HEXAGONAL ELASTIC CONSTANTS FROM c/a RELAXATION AND ISOCHORIC STRAIN

Result. Let S = C11 + C12 and Cs = S + 2C33 − 4C13 for a hexagonal crystal under hydrostatic pressure P. Then

B = [C33 S − 2C13²]/Cs
R ≡ −d ln(c/a)/d ln V = (C33 + C13 − S)/Cs

and the volume-conserving strain (d, d, (1+d)⁻² − 1) costs the energy V Cs d² to second order in d. The three numbers B, R and Cs fix C33, C13 and S. Two isochoric shears supply C66 and C44.

1. PREMISES AND CONVENTIONS

• The crystal has point group 6/mmm, with axis 3 along c and axis 1 along a lattice vector a.
• E is the static lattice energy per atom, without thermal or zero-point motion. V is the volume per atom.
• At every strain the atomic positions inside the cell are relaxed, following the minimum that starts from the unstrained crystal. E is then a smooth function of the homogeneous strain.
• The reference state is in equilibrium at hydrostatic pressure P. Its volume is V₀.
• A deformation maps x to Fx with F = 1 + ε and ε symmetric. There is thus no rotation factor.
• σ is the Cauchy stress, positive in tension. In the reference state σij = −P δij.
• The elastic constants are the stress–strain coefficients at pressure P:

σij = −P δij + Cijkl εkl + O(ε²).   (1)

• Voigt indices: 11→1, 22→2, 33→3, 23→4, 13→5, 12→6, with engineering shears 2ε23, 2ε13, 2ε12.
• Repeated tensor indices are summed.
• The reference state is stable: the quadratic energy g defined in section 2 is positive for every nonzero ε.

2. WHICH ENERGY BELONGS TO THESE CONSTANTS

The work done by the stress in a further small deformation dF is

dE = V σij (dF F⁻¹)ij.

The volume changes by dV = V δij (dF F⁻¹)ij. For G = E + PV at fixed P this gives

dG = V (σij + P δij)(dF F⁻¹)ij.

By (1) the bracket is already of first order in ε. To that order V may be replaced by V₀ and F⁻¹ by 1:

dG = V₀ Cijkl εkl dεij + O(ε²) dε.

Integrate along the straight path tε, with t from 0 to 1. The factor ∫ t dt = 1/2 gives

ΔG = V₀ g + O(ε³), g = ½ Cijkl εij εkl.   (2)

So C is the matrix of second derivatives of G/V₀, and Cijkl = Cklij follows. For the energy itself,

ΔE = V₀ g − P ΔV + O(ε³).   (3)

If F conserves volume exactly, ΔV = 0 and ΔE gives g directly, whatever the pressure.

3. FIVE CONSTANTS

Form combinations of strains that are simple under a rotation by φ about c:

s = ε11 + ε22 and ε33: unchanged
z₁ = ε13 + iε23 → exp(iφ) z₁
z₂ = ε11 − ε22 + 2iε12 → exp(2iφ) z₂

The sixfold axis requires g to be unchanged at φ = π/3. Each quadratic monomial is multiplied by a phase:

• s², s ε33, ε33², |z₁|², |z₂|²: phase 1
• s z₁ and ε33 z₁: exp(iπ/3)
• s z₂ and ε33 z₂: exp(2iπ/3)
• z₁²: exp(2iπ/3)
• z₂²: exp(4iπ/3)
• z₁z₂: −1
• z₁* z₂: exp(iπ/3)

Complex conjugates carry the conjugate phases. The monomials are linearly independent, so those with a phase other than 1 must be absent. With Voigt names for the coefficients,

g = ½α s² + C13 s ε33 + ½C33 ε33² + ½C66 |z₂|² + 2C44 |z₁|².

The coefficient of ε11² is ½C11, hence C11 = α + C66. The coefficient of ε11ε22 is C12, hence C12 = α − C66. Therefore

α = S/2, C66 = (C11 − C12)/2.   (4)

For equal basal strains, ε11 = ε22 = ea and ε33 = ec, without shear:

g = S ea² + 2C13 ea ec + ½C33 ec².   (5)

Stability makes this form positive. Its determinant is D/2, where

D = C33 S − 2C13² > 0.

4. WHAT c/a RELAXATION MEANS

Change a and c while keeping the sixfold axis. Then σ11 = σ22 and

dE = V (2σ11 d ln a + σ33 d ln c).

At fixed volume d ln a = −½ d ln c, so

dE = V (σ33 − σ11) d ln c.

E is therefore stationary in c/a at fixed V when σ33 = σ11. Symmetry removes the shear stresses, so this stress is hydrostatic. Near the stable reference state the stationary point is a minimum.

Minimising E over c/a at each V thus follows the crystal along its hydrostatic compression curve. On that curve dE = −P dV, so the relaxed energy curve gives P = −dE/dV and B = −dP/d ln V.

5. RESPONSE TO A SMALL PRESSURE STEP

Raise the pressure from P to P + dP. The new stress is −(P + dP)δij. With (1), to first order,

S ea + C13 ec = −dP
2C13 ea + C33 ec = −dP

Since D > 0, the solution is unique:

ea = −dP (C33 − C13)/D
ec = −dP (S − 2C13)/D

The relative volume change is v = 2ea + ec:

v = −dP [2C33 − 2C13 + S − 2C13]/D = −dP Cs/D.

With B = −dP/v this gives

B = D/Cs = [C33 S − 2C13²]/Cs.   (6)

The relative change of c/a is τ = ec − ea:

τ = −dP [S − 2C13 − C33 + C13]/D = dP (C33 + C13 − S)/D.

Dividing by v and changing sign,

R = −τ/v = (C33 + C13 − S)/Cs.   (7)

R > 0 means that c/a rises on compression. Section 6 shows that Cs > 0, so the divisions are allowed.

6. THE ISOCHORIC AXIAL STRAIN

Take F = diag(1+d, 1+d, (1+d)⁻²). Its determinant is 1, so ΔV = 0. The strains are

ea = d, ec = (1+d)⁻² − 1 = −2d + O(d²).

Insert them in (5):

g = S d² − 4C13 d² + 2C33 d² + O(d³) = Cs d² + O(d³).

By (3),

ΔE = V₀ Cs d² + O(d³).   (8)

Stability requires Cs > 0. There is no linear term because the reference cell is relaxed in c/a: its stress is hydrostatic and does no work at constant volume.

Cubic terms are allowed, since d and −d are not related by symmetry. They cancel in the sum of two energies:

E(d) + E(−d) − 2E(0) = 2V₀ Cs d² + O(d⁴).   (9)

Why exact volume conservation matters. The traceless strain (d, d, −2d) has

det F = (1+d)²(1−2d) = 1 − 3d² − 2d³.

Equation (3) then gives

ΔE = V₀ (Cs + 3P) d² + O(d³).   (10)

A fit that ignores this volume change returns Cs + 3P in place of Cs.

7. INVERSION

Use v and τ as variables in (5): ea = (v − τ)/3 and ec = (v + 2τ)/3.

Coefficient of τ²: (S − 4C13 + 2C33)/9 = Cs/9.
Coefficient of vτ: (2/9)(C33 + C13 − S) = (2/9) R Cs.

Completing the square in τ leaves

g = (Cs/9)(τ + Rv)² + K v².

To find K, use the hydrostatic response, where τ = −Rv. There the excess stress is −dP δij, so (2) gives

g = ½(−dP) v = ½B v².

Hence K = B/2 and

g = ½B v² + (Cs/9)(τ + Rv)².   (11)

The first term is the cost of compression with c/a relaxed. The second is the cost of a departure of c/a from its relaxed value.

Now return to ea and ec:

v = 2ea + ec, τ + Rv = (1+R) ec − (1−2R) ea.

Compare coefficients with (5).

ec²: ½C33 = ½B + Cs(1+R)²/9
ea ec: 2C13 = 2B − 2Cs(1+R)(1−2R)/9
ea²: S = 2B + Cs(1−2R)²/9

The inversion is therefore

C33 = B + (2/9) Cs (1+R)²   (12)
C13 = B − (1/9) Cs (1+R)(1−2R)   (13)
C11 + C12 = 2B + (1/9) Cs (1−2R)²   (14)

Check with an isotropic solid of shear modulus μ and Lamé constant λ. Here C11 = C33 = λ + 2μ and C12 = C13 = λ, so Cs = 6μ and R = 0. Equation (12) gives C33 = B + 4μ/3. With B = λ + 2μ/3 this is λ + 2μ, as required.

The linear compressibilities also follow. On the hydrostatic curve τ = −Rv, so ea = (1+R)v/3 and ec = (1−2R)v/3. With v = −dP/B,

−d ln a/dP = (1+R)/(3B), −d ln c/dP = (1−2R)/(3B).   (15)

8. TWO ISOCHORIC SHEARS

B, R and Cs contain C11 and C12 through their sum alone. Equation (4) shows that C66 supplies the difference.

Basal shear. Take

F = [1, δ, 0; δ, 1, 0; 0, 0, 1/(1−δ²)], |δ| < 1.

The upper block has determinant 1 − δ², so det F = 1. The strains are ε12 = δ and ε33 = δ² + O(δ⁴). In g the shear contributes 2C66δ², and ε33 contributes at order δ⁴. The mirror x₁ → −x₁ is a symmetry of the crystal and turns δ into −δ, so E is even in δ:

ΔE = 2V₀ C66 δ² + O(δ⁴).   (16)

Shear containing c. Take

F = [1, 0, δ; 0, 1/(1−δ²), 0; δ, 0, 1].

Again det F = 1. Now ε13 = δ contributes 2C44δ², and ε22 = δ² + O(δ⁴) contributes to g at order δ⁴. The mirror x₃ → −x₃ turns δ into −δ. Hence

ΔE = 2V₀ C44 δ² + O(δ⁴).   (17)

Finally,

C11 = S/2 + C66, C12 = S/2 − C66.   (18)

Atomic positions must be relaxed in both sheared cells, as stated in section 1. The constants are then those of the relaxed crystal.

9. STABILITY IN THE SAME VARIABLES

For a general strain put ea = s/2 and ec = ε33. Then (11) and section 3 give

g = ½B v² + (Cs/9)(τ + Rv)² + ½C66 |z₂|² + 2C44 |z₁|².   (19)

The four terms contain independent combinations of the six strains. Thus g is positive for every nonzero strain if B, Cs, C66 and C44 are all positive. Conversely, making all combinations but one vanish shows that each must be positive. R may have either sign. This is the condition for stability against small homogeneous strain at fixed P.

10. NUMERICAL ILLUSTRATION: A MODEL hcp WIRING METAL AT 50 GPa

The system is a bulk single crystal of a model hcp metal for a wiring line, at a static pressure of 50 GPa. All readings below are assumed, and the results belong to this model.

Relaxed cells, assumed readings:

Cell 1: V = 11.11 Å³ per atom, P = 45.5 GPa, c/a = 1.588
Cell 2: V = 10.89 Å³ per atom, P = 54.5 GPa, c/a = 1.591

Assume further that P and ln(c/a) are linear in ln V between the two cells. The two pressures average to 50 GPa, so the reference volume is the geometric mean:

V₀ = √(V₁V₂) = 11.00 Å³ per atom.

The slopes are

B = −(P₂ − P₁)/ln(V₂/V₁) = 450 GPa
R = −ln[(c/a)₂/(c/a)₁]/ln(V₂/V₁) = 0.0944

Strained cells at V₀, assumed energies per atom above the unstrained cell:

Axial strain, d = +0.01: 10.6 meV
Axial strain, d = −0.01: 11.4 meV
Basal shear, δ = 0.02: 13.7 meV
Shear containing c, δ = 0.02: 12.6 meV

The fourth-order remainders in (9), (16) and (17) are set to zero in the model. Then

Cs = [ΔE(d) + ΔE(−d)]/(2V₀d²) = 1602 GPa
C66 = ΔE/(2V₀δ²) = 249 GPa
C44 = ΔE/(2V₀δ²) = 229 GPa

with the respective shear energy in each of the last two lines. Equations (12) to (14) give

C33 = 876 GPa
C13 = 292 GPa
C11 + C12 = 1017 GPa

and (18) separates the sum:

C11 = 758 GPa
C12 = 259 GPa

Three consequences for the model:

• B, Cs, C66 and C44 are positive, so by (19) the crystal is stable against small homogeneous strain at this pressure.
• R is positive, so c/a rises on compression. By (15) the c axis has 0.741 times the linear compressibility of the a axis. Setting R = 0 would lower C33 to 806 GPa.
• With the traceless strain (d, d, −2d), the quadratic coefficient would be Cs + 3P = 1752 GPa. The excess of 150 GPa comes from the work term −PΔV. The isochoric strain removes it.

How strongly do the constants from (12) to (14) depend on the c/a relaxation R? The plot varies R with B = 450 GPa and Cs = 1602 GPa held fixed, and the points mark the model metal at R = 0.0944. As R increases over the range shown, C33 rises and C11 + C12 falls, while C13 rises by a smaller amount than C33.

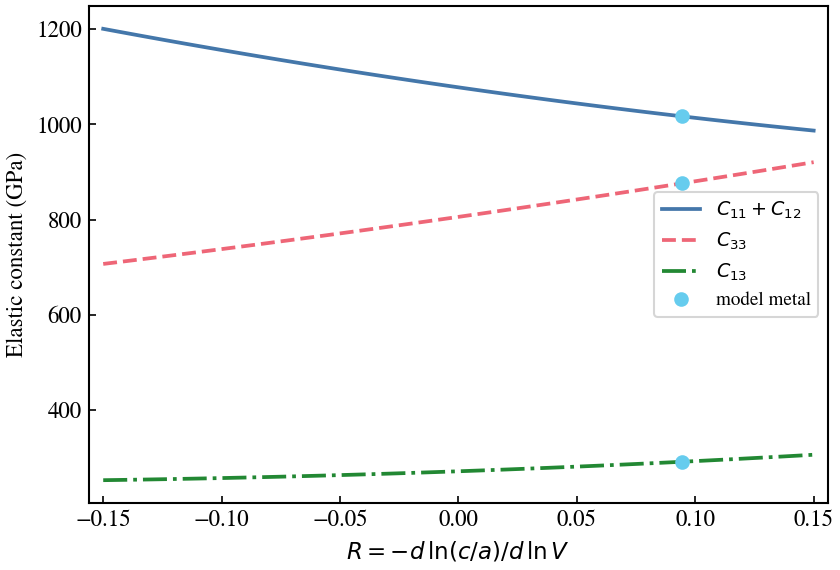

